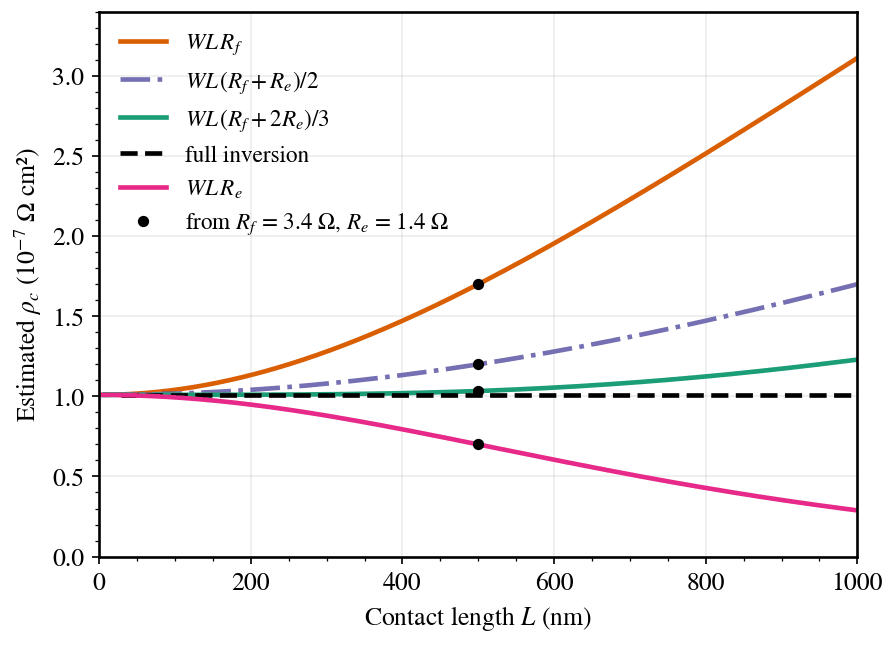

A metal contact of length $L$ and width $W$ lies on a thin doped silicon layer. Current enters under its front edge and leaks upwards into the metal along the way. Two readings, the silicon-to-metal voltage at the front and far edges divided by the total current $I$, give the resistances $R_f$ and $R_e$. We want the contact resistivity $\rho_c$, the interface voltage divided by the current density through it. Adding up the current over the whole interface gives

$$\rho_c = WL\,\frac{V_\text{mean}}{I}.$$

The method must therefore estimate a mean voltage from its two end values. Its setting is the weight given to each.

The curves come from a model with a uniform layer and interface, in which only $L$ varies. The dashed line marks the true $\rho_c$. At any length, the vertical gap between the magenta and orange curves spans the possible weightings, from the end reading alone to the front reading alone. The right weight for $R_f$ is the fraction of this gap that lies below the dashed line.

For a short contact this fraction can be predicted. Current leaks out almost evenly, so the current left in the silicon falls linearly to zero at the far edge. The voltage, whose slope is proportional to that current, is then a parabola with its minimum there. The mean of such a parabola lies one third of the way up from its lowest to its highest value:

$$\frac{V_\text{mean}}{I} \approx R_e + \frac{R_f-R_e}{3} = \frac{R_f+2R_e}{3}.$$

This is the green curve. Equal weights give the dash-dotted curve, which bends away from the dashed line much sooner.

Now measure the fraction at the right-hand edge of the figure. The gap runs from about 0.3 to 3.1, and the dashed line stands at 1.0, so the fraction is $0.7/2.8$, or one quarter. In a long contact the current crowds towards the front, and the voltage sags below the parabola. A fixed weight of one third then counts the front reading too heavily, and the green curve rises.

Follow the green curve to where it visibly parts from the dashed line, and compare that length with the transfer length $L_T = 326$ nm, the distance that sets how fast the voltage decays under this contact. The ratio $L/L_T$ decides whether fixed weights will do.

The full inversion,

$$\rho_c = WL\,\frac{\sqrt{R_f^2-R_e^2}}{\operatorname{arccosh}(R_f/R_e)},$$

in effect adjusts the weight itself, using $R_f/R_e$ to find how strongly the voltage sags. It needs $R_f > R_e$, however. At the left of the figure the two readings nearly coincide, and a small measuring error can reverse their order. The inversion then has no solution, while the one-third rule still returns a sound estimate.